VARIANCE-TO-MEAN RATIO OF AGEING STEPS

1. Quantity and premises

Model: SiON pMOS transistor, gate width W, length L, dielectric thickness t, permittivity ε. Stress leaves N positive charges q in the dielectric. Charge i shifts the threshold voltage by −sᵢ, with sᵢ ≥ 0. Total shift magnitude, counted from the same device's fresh threshold:

S = s₁ + s₂ + … + s_N, with S = 0 for N = 0.

Premises:
• N is Poisson distributed over nominally identical devices, with mean λ > 0.
• The steps are independent of each other and of N, and share one distribution.
• Step moments: m₁ = E[s] > 0, m₂ = E[s²] finite.

Notation: μ = E[S], v = Var S, r = v/μ. The ratio r is a voltage.

Claim: r = m₂/m₁ = E[s²]/E[s].

2. Step of one charge at depth x

Convention: x runs from the gate (x = 0) to the channel interface (x = t). Cox = ε/t is the capacitance per area.

Charge-sheet picture: the charge q is spread evenly over the area WL, giving a sheet of density q/(WL) at depth x.

Fix the channel at its threshold condition, so that its surface potential and its charge are unchanged. Gauss's law then fixes the field between sheet and channel. Between gate and sheet the field, counted towards the channel, drops by q/(εWL). This drop acts over the length x, so the gate voltage at threshold changes by −qx/(εWL). Hence

s(x) = qx/(εWL) = s_max · x/t,
s_max = qt/(εWL) = q/(Cox W L).

A charge at the channel interface gives s_max; a charge at the gate gives zero.

Uniform depth: u = x/t is uniform on 0…1, and s = s_max u.

3. Derivation A: condition on the number of charges

Step A1. Fix N = n. Expanding S² gives n squares and n(n−1) ordered cross products:

E[S | n] = n m₁
E[S² | n] = n m₂ + n(n−1) m₁²

Step A2. Average over n with Pₙ = e^(−λ) λⁿ/n!. Cancelling factors in n! gives

E[N] = Σ n Pₙ = λ
E[N(N−1)] = Σ n(n−1) Pₙ = λ²

Step A3. Insert:

μ = λ m₁
E[S²] = λ m₂ + λ² m₁²
v = E[S²] − μ² = λ m₂

The terms in m₁² cancel. Division removes λ:

r = m₂/m₁.

Step A4. Uniform depth, by integration over depth:

m₁ = s_max ∫₀¹ u du = s_max/2
m₂ = s_max² ∫₀¹ u² du = s_max²/3
r = (2/3) s_max = 2q/(3 Cox W L)

Step A5. Exponential steps of mean h, by integration over the density e^(−s/h)/h on s ≥ 0:

m₁ = h, m₂ = 2h², r = 2h.

4. Derivation B: let the expected number grow

Here no moment of N is put in. The expected number is a variable Λ that grows from 0 to λ, and the moments of S follow from differential equations.

Step B1. Differentiate the Poisson probabilities Pₙ(Λ) = e^(−Λ) Λⁿ/n!:

dPₙ/dΛ = Pₙ₋₁ − Pₙ, with P₋₁ = 0.

Step B2. Let Sₙ be the sum of n steps and f a power of S. Then E[f(S)] = Σ Pₙ E[f(Sₙ)]. For f = S and f = S² the averages E[f(Sₙ)] grow no faster than n², so the series may be differentiated term by term. Shifting the index in the first part gives

dE[f(S)]/dΛ = Σ Pₙ { E[f(Sₙ + s)] − E[f(Sₙ)] },

where s is a new step, independent of Sₙ.

Step B3. Take f = S. The bracket is m₁:

dμ/dΛ = m₁.

Step B4. Take f = S². The bracket is 2m₁E[Sₙ] + m₂:

dE[S²]/dΛ = 2m₁μ + m₂.

Step B5. Form the variance:

dv/dΛ = dE[S²]/dΛ − 2μ dμ/dΛ = 2m₁μ + m₂ − 2μm₁ = m₂.

Step B6. At Λ = 0 there is no charge, so μ = v = 0. Integration up to λ gives

μ = λm₁, v = λm₂, r = m₂/m₁.

Step B7. Get the step moments from the tail T(y) = P(s > y). Since sᵏ = ∫₀ˢ k yᵏ⁻¹ dy for s ≥ 0, averaging gives

E[sᵏ] = ∫₀^∞ k yᵏ⁻¹ T(y) dy.

Uniform depth: T = 1 − y/s_max up to s_max, and zero beyond.

m₁ = s_max − s_max/2 = s_max/2
m₂ = s_max² − (2/3)s_max² = s_max²/3
r = (2/3) s_max

Exponential steps: T = e^(−y/h).

m₁ = h, m₂ = 2h², r = 2h.

Both routes end at the same three results.

5. What each route assumes

Shared: the shifts of single charges add; m₁ is positive and m₂ finite. The value (2/3)s_max needs in addition the charge-sheet step of section 2 and a uniform depth over the full thickness. The value 2h needs the exponential density in place of these two.

Route A uses two moments of N, namely E[N] = λ and E[N(N−1)] = λ². It does not use the rest of the Poisson law. From the steps it needs, at each fixed n, the moments m₁ and m₂ and vanishing pair correlations.

The route therefore extends to other counts. Write Var N = Fλ. Then E[N(N−1)] = λ² + (F−1)λ, and step A3 becomes

r = m₂/m₁ + (F−1) m₁.

• Fixed number K of sites, each charged independently with probability p: λ = Kp and Var N = Kp(1−p), so F = 1−p. Uniform depth then gives r = (2/3 − p/2) s_max.
• Poisson count whose expected number itself varies between devices, with mean λ and variance w: Var N = λ + w, so F = 1 + w/λ. The ratio rises by m₁w/λ.

Route B uses the whole set of Poisson probabilities, through the recurrence of step B1, for each Λ between 0 and λ. The variable Λ labels a family of distributions; it need not be the actual course of the stress. For μ and v the route needs from the steps the moments m₁ and m₂ and, at each n, a new step uncorrelated with the sum already present: E[Sₙs] = m₁E[Sₙ]. The equality of variance and mean of N is an output: setting every step to 1 gives v = λ.

Route B extends to higher moments. Let m₃ = E[s³] be finite and κ = E[(S−μ)³]. With f = S³ the growth equation reads

dE[S³]/dΛ = 3m₁E[S²] + 3m₂μ + m₃.

Since κ = E[S³] − 3μE[S²] + 2μ³, differentiation and cancellation leave dκ/dΛ = m₃, so κ = λm₃.

6. Consequences

Same mean step. Put h = s_max/2. Exponential steps then give r = s_max, uniform depth gives (2/3)s_max. At equal λ the variances stand as 3 to 2.

Upper bound. In the charge-sheet picture s ≤ s_max, so s² ≤ s_max s and m₂ ≤ s_max m₁. With a Poisson count, r ≤ s_max for every depth profile. Equality is reached with all charges at the channel interface.

Partial band. For charges uniform between depths a and b, with 0 ≤ a < b ≤ t:

r = (2/3) (s_max/t) (a² + ab + b²)/(a + b).

Setting a = 0 and b = t returns (2/3)s_max.

Area. Let n_A be the mean number of charges per gate area, so λ = n_A W L. For uniform depth

μ = q n_A/(2 Cox)
v = q² n_A/(3 Cox² W L)

At fixed n_A and Cox the mean does not depend on area, while the variance goes as 1/(WL).

Telling the two step laws apart. One value of r fits both: h = s_max/3 gives 2h = (2/3)s_max. The combination κμ/v² = m₁m₃/m₂² contains neither λ nor a voltage scale:
• uniform depth, m₃ = s_max³/4: κμ/v² = 9/8
• exponential steps, m₃ = 6h³: κμ/v² = 3/2

7. Worked model device

Given: W = 100 nm, L = 50 nm, t = 2 nm. Assumed: relative permittivity 5 and n_A = 5 × 10¹¹ cm⁻². The results belong to this model.

Expected number: λ = n_A W L = 25.
Largest step: s_max = q/(Cox W L) = 1.45 mV.
Ratio for uniform depth: r = (2/3)s_max = 0.965 mV.
Mean shift: μ = λs_max/2 = 18.1 mV.
Standard deviation: √v = √(λ/3) s_max = 4.18 mV.

Exponential steps with the same λ and the same mean step, h = 0.724 mV, give the same μ and a larger standard deviation, √(2λ) h = 5.12 mV.

The plot below shows μ and √v against the gate width W for both step laws with equal mean steps, at fixed L = 50 nm, t = 2 nm, relative permittivity 5 and n_A = 5 × 10¹¹ cm⁻². The mean stays constant, while both standard deviations fall as 1/√W. The curve for exponential steps lies above that for uniform depth by the same factor √(3/2) at every width.

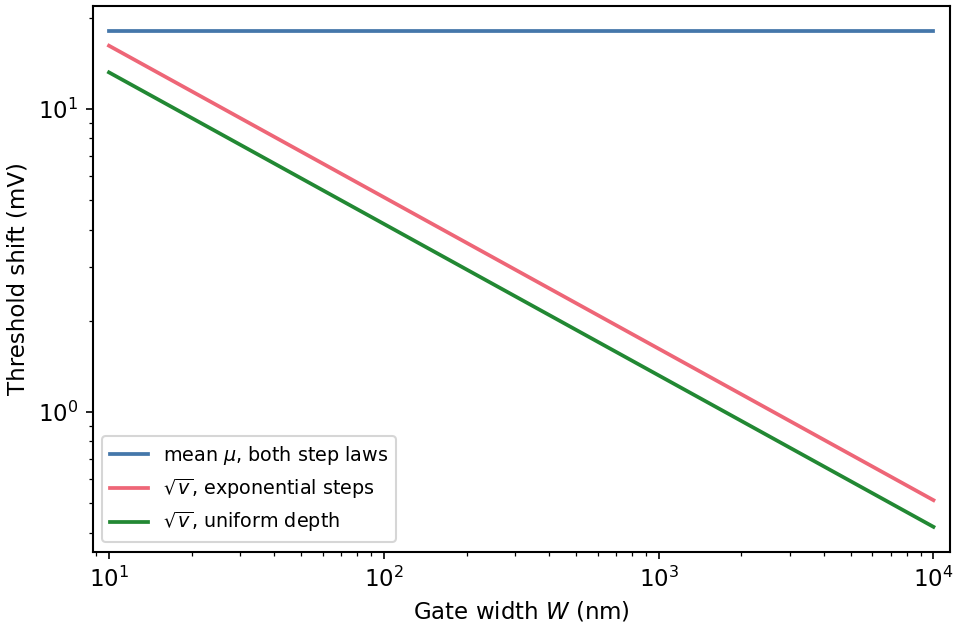

Reading λ back from μ and v: since μ²/v = λm₁²/m₂,
• uniform depth: λ = (4/3) μ²/v = 25
• exponential steps: λ = 2μ²/v = 37.5

The second reading, applied to the uniform-depth device, overstates the expected number by the factor 3/2. It also returns a mean step h = v/(2μ) = 0.483 mV, which is s_max/3 instead of the true s_max/2. The product λh still reproduces μ: the two errors cancel in the mean.